Notes on the partial third-order (P3) quasiparticle energy, ending with H2O

Conventions. I work in canonical Hartree–Fock spin-orbitals of a closed-shell N-electron system, with real integrals. The letters i, j, k, l are occupied, a, b, c are virtual, and p is the occupied orbital being ionised. Orbital energies are e_i, e_a and so on. The integral ⟨pq||rs⟩ = ⟨pq|rs⟩ − ⟨pq|sr⟩ is antisymmetrised, with electron 1 in p and r. An orbital letter inside an operator string is its annihilator, and a dagger makes it the creator. P_ij exchanges i and j in everything to its right. All denominators are taken to be non-zero.

The Hamiltonian is H = E_HF + F + V, with F = Σ_q e_q {q†q} and V = ¼ Σ ⟨pq||rs⟩ {p†q†s r}, the last sum running over all orbitals. Braces mean normal order relative to the determinant |0⟩. I count orders in V. A hole configuration (h) is |p⟩ = p|0⟩, and a two-hole one-particle configuration (2h1p) is |aij⟩ = a†j i|0⟩ with i < j. A 2p1h term has two virtual orbitals and one occupied orbital in its denominator.

PROBLEM 1. Reduce the ionisation problem to one scalar equation for E, where −E is the ionisation energy.

Solution. I transform the Hamiltonian to H̄ = exp(−T) H exp(T), with T = T1 + T2. The double excitations are

T2 = ¼ Σ_ijab t_ij^ab a†b†j i,   t_ij^ab = ⟨ab||ij⟩/(e_i + e_j − e_a − e_b).

This choice makes [F,T2] cancel the part of V that creates double excitations. T1 is of second order and is chosen to cancel the single excitations that H̄ would otherwise create from |0⟩ at that order.

Through second order, H̄ = H + [F,T] + [V,T2]. The double commutator ½[[F,T2],T2] vanishes because [F,T2] is a pure excitation operator, and excitation operators commute.

Now I define M = ⟨0|H̄|0⟩ − H̄ on the (N−1)-electron space. Its eigenvalue E is the energy of the N-electron state minus that of the ion. My model space is one h configuration |p⟩ together with all |aij⟩. Leaving out the other h configurations is the diagonal approximation.

Let x be the component on |p⟩ and y the vector of components on the |aij⟩. With g the row M_p,aij, w the column M_aij,p and B the 2h1p block, the eigenvalue equations are

(E − M_pp) x = g y,   (E − B) y = w x.

For x ≠ 0 and E outside the spectrum of B, I eliminate y:

E = M_pp + g (E − B)⁻¹ w.   (1)

The row g and the column w need not be transposes of each other, because H̄ is not Hermitian. What remains is to find M_pp, g, w and B.

PROBLEM 2. Find M_pp through second order and put it in the form of a 2p1h self-energy term.

Solution. F and the normal-ordered V give e_p. For the second-order part I need ⟨p|V T2|p⟩, since ⟨p|T2 = 0.

In the N-electron reference, V T2 excites and de-excites every occupied pair. In |p⟩ the pairs containing p are missing. M_pp is the reference value minus the ion value, so exactly these pairs survive:

M_pp = e_p + ½ Σ_kbc ⟨pk||bc⟩ t_pk^bc
     = e_p + ½ Σ_kbc ⟨pk||bc⟩⟨bc||pk⟩/(e_p + e_k − e_b − e_c).

The factor ½ turns the sum over b < c into a free sum.

Next I replace e_p by E in the denominator. Equation (1) gives E − e_p = O(V²), and the numerator is already O(V²), so the replacement changes the result at fourth order. To see this for one term, let its numerator be λ²s, its denominator δ, and the shift E − e_p = λ²d. The change is then −λ⁴ s d/δ² plus higher orders. The 2p1h term is therefore

Σ_2p1h(E) = ½ Σ_kbc ⟨pk||bc⟩⟨bc||pk⟩/(E + e_k − e_b − e_c).   (2)

PROBLEM 3. Find the two couplings between |p⟩ and |aij⟩ through second order.

Solution. I take the bare coupling first. The relevant part of V is ⟨ap||ij⟩ a†p†j i. Acting on |p⟩,

a†p†j i p|0⟩ = a†j i|0⟩,

because p moves past two annihilators without a sign change. Hence ⟨aij|V|p⟩ = ⟨ap||ij⟩ = −⟨pa||ij⟩. M carries the opposite sign, so the bare coupling in M is +⟨pa||ij⟩.

The row g stays bare. In ⟨p|[V,T2]|aij⟩ the part with T2 on the left vanishes. The other part first makes a configuration with four holes and three particles, and a two-body V cannot bring that back to one hole. So

g_aij = ⟨pa||ij⟩.

The column w does change. In ⟨aij|[V,T2]|p⟩ the part with T2 on the left vanishes again, since the bra has one particle and T2 needs two. This leaves ⟨aij|V T2|p⟩, with two kinds of contribution.

(a) Two particles scatter. T2 creates holes i, j and particles b, c. Then ⟨ap||bc⟩ a†p†c b fills p and leaves a:

a†p†c b b†c†j i p|0⟩ = a†j i|0⟩.

Summed over b < c, the contribution to M is +½ Σ_bc ⟨pa||bc⟩ t_ij^bc.

(b) One particle and one hole are exchanged. T2 creates holes j, k and particles a, b. Then ⟨pk||ib⟩ p†k†b i fills p and k, removes b and opens i:

p†k†b i a†b†k j p|0⟩ = −a†j i|0⟩.

The contribution to M is +⟨pk||ib⟩ t_jk^ab. Exchanging the roles of i and j reverses the sign, since |aji⟩ = −|aij⟩.

Contributions in which p is a spectator are single excitations of |0⟩, and T1 cancels them. By Wick's theorem the normal-ordered two-body operator has the same coefficients when indices coincide, so the sums can run freely. The column is w_aij = W_paij, with

W_paij = ⟨pa||ij⟩ + ½ Σ_bc ⟨pa||bc⟩ t_ij^bc + (1 − P_ij) Σ_bk ⟨pk||ib⟩ t_jk^ab.   (3)

W does not depend on E. The amplitude correction sits on one side of the self-energy, because the row g is bare.

PROBLEM 4. Find the 2h1p block through first order, and from it the energy-dependent correction U.

Solution. At zeroth order F gives B = D, which is diagonal with D_aij = e_i + e_j − e_a. At first order B = D + K, with K = −V between 2h1p configurations. Again there are two processes.

(a) Two holes scatter from k, l to i, j while a is a spectator:

k†l†j i a†l k|0⟩ = a†j i|0⟩.

So V contributes +⟨kl||ij⟩ and K contributes −⟨kl||ij⟩.

(b) A particle and a hole scatter from b, k to a, i while j is a spectator. The operator is ⟨ak||bi⟩ a†k†i b, and

a†k†i b b†j k|0⟩ = −a†j i|0⟩.

So V contributes −⟨ak||bi⟩ and K contributes +⟨ak||bi⟩. Exchanging i and j reverses the sign.

I expand the resolvent to first order in K:

(E − D − K)⁻¹ = (E − D)⁻¹ + (E − D)⁻¹ K (E − D)⁻¹ + O(V²).

In g (E − B)⁻¹ w the terms through third order are g (E − D)⁻¹ W and g (E − D)⁻¹ K (E − D)⁻¹ g. In the second of these the bare coupling suffices, because the correction in W would raise it to fourth order. I therefore define U = K (E − D)⁻¹ g, with g read as a column. Written out with free sums,

U_paij(E) = −½ Σ_kl ⟨pa||kl⟩⟨kl||ij⟩/(E + e_a − e_k − e_l)
            + (1 − P_ij) Σ_bk ⟨pb||kj⟩⟨ak||bi⟩/(E + e_b − e_k − e_j).   (4)

PROBLEM 5. Assemble the P3 equation, list its integrals and count its operations.

Solution. I insert (2), (3) and (4) into (1), and turn the sum over i < j into half a free sum:

E = e_p + Σ(E),

Σ(E) = ½ Σ_kbc ⟨pk||bc⟩⟨bc||pk⟩/(E + e_k − e_b − e_c)
       + ½ Σ_aij ⟨pa||ij⟩ [W_paij + U_paij(E)]/(E + e_a − e_i − e_j).   (5)

This is the P3 approximation for ionisation. The 2p1h term is of second order. The 2h1p term contains the second-order term and the third-order terms produced by W and U.

The integrals have these types, with p occupied:

- ⟨pk||bc⟩ and ⟨ab||ij⟩, with two virtual indices;
- ⟨ak||bi⟩, also with two virtual indices;
- ⟨pa||ij⟩ and ⟨pk||ib⟩, with one virtual index;
- ⟨kl||ij⟩, with none;
- ⟨pa||bc⟩, with three.

No integral with four virtual indices occurs. A first-order interaction inside the 2p1h space would scatter two particles into two others and so bring in ⟨ab||cd⟩. Equation (5) has no such interaction.

For the cost, let o and v be the numbers of occupied and virtual spin-orbitals. I count the terms of the free sums for one p, with the integrals already available.

- The ⟨pa||bc⟩ sum in W has indices a, i, j, b, c, which makes o²v³ terms.
- The other sum in W has indices a, i, j, b, k, which makes o³v² terms.
- The two sums in U have o⁴v and o³v² terms.

W is formed once and stored. U is formed again at each new E. For v > o the leading costs are thus o²v³ once and o³v² per iteration.

PROBLEM 6. Give an iteration for E and the pole strength of the solution.

Solution. I write f(E) = E − e_p − Σ(E) and look for f(E) = 0. Newton's step is

E_new = E − f(E)/f′(E),   f′(E) = 1 − Σ′(E),

starting from E = e_p. The derivative replaces each energy denominator in turn by minus its square, so it needs the same index sums as Σ.

The diagonal propagator is G(E) = 1/f(E). Near a simple root E_0, f(E) = f′(E_0)(E − E_0) plus higher powers, so the residue of G is

Z = 1/[1 − Σ′(E_0)].   (6)

Z is the pole strength of the quasiparticle.

PROBLEM 7. A process gas contains H2O. For one molecule in a triple-zeta basis, find the size of a P3 calculation. Then carry (5) through to an ionisation energy for a small model of its outermost occupied orbital.

Solution, size. I specify the basis as 4s3p2d1f on O and 3s2p1d on each H, with spherical functions. A shell of angular momentum l has 2l + 1 functions, so O carries 30 functions and each H carries 14. The molecule has 58 spatial functions and 116 spin-orbitals. With 10 electrons and no frozen core, o = 10 and v = 106.

For one ionised orbital the counts are:

- o²v³ sum in W, once: 1.19 × 10⁸ terms
- o³v² sum in W, once: 1.12 × 10⁷ terms
- both sums in U, per evaluation: 1.23 × 10⁷ terms
- stored ⟨pa||bc⟩ for this p, before symmetry: 1.19 × 10⁶ entries
- a full ⟨ab||cd⟩ array, before symmetry: 1.26 × 10⁸ entries, which P3 does not need

Solution, energy. No integrals of the molecule enter here. I use a compressed model whose parameters are all assumed, so its energies belong to the model and not to H2O.

The orbital p has an assumed energy of −14 eV. Two further occupied spin-orbitals i and j lie at an assumed −18 eV. Two virtual ones, a and b, lie at assumed energies of 20 eV and 30 eV.

I keep one 2p1h configuration, with hole i and particles a and b, and two 2h1p configurations, |aij⟩ and |bij⟩. The zeroth-order pole positions follow from the denominators in (5):

- 2p1h: e_a + e_b − e_i = 68 eV
- first 2h1p: e_i + e_j − e_a = −56 eV
- second 2h1p: e_i + e_j − e_b = −66 eV

The remaining assumed parameters are:

- 2p1h coupling ⟨pi||ab⟩: 12 eV
- bare 2h1p couplings g_1 and g_2: 10 eV and 8 eV
- amplitude corrections W − g: −1.5 eV and −1 eV
- elements of K: 2 eV on the diagonal and 1 eV off it

With m and n running over the two 2h1p configurations, and A the 2p1h coupling at pole X, equation (5) becomes

E = e_p + A²/(E − X) + Σ_m g_m [W_m + Σ_n K_mn g_n/(E − D_n)]/(E − D_m).

Newton's iteration from E = e_p gives:

- start: −14.0000 eV
- first step: −12.5658 eV
- second step: −12.5629 eV

The second step agrees with the root to within one part in a million. At the root the shift from e_p has four parts:

- 2p1h term: −1.79 eV
- 2h1p term with bare couplings: 3.50 eV
- amplitude correction in W: −0.495 eV
- U: 0.220 eV

The model's P3 ionisation energy is −E = 12.56 eV, with pole strength Z = 0.912. Without the amplitude correction and U, the same equation is the second-order one, and its root gives 12.31 eV. In this model the amplitude correction lowers E and U raises it. The first effect is the larger, so P3 gives a higher ionisation energy than second order.

The trial energy E is varied in the plot, with all model parameters held at the values above, to compare E − e_p with Σ(E) in P3 and at second order. The rising line meets the P3 curve at E = −12.56 eV and the second-order curve at −12.31 eV. The P3 self-energy is the lower of the two over the range shown, which puts its crossing at the lower E.

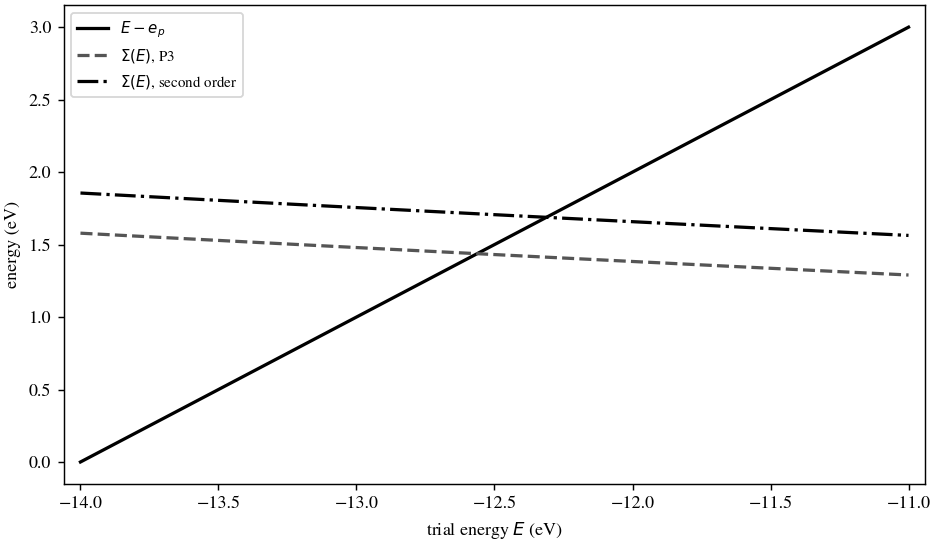

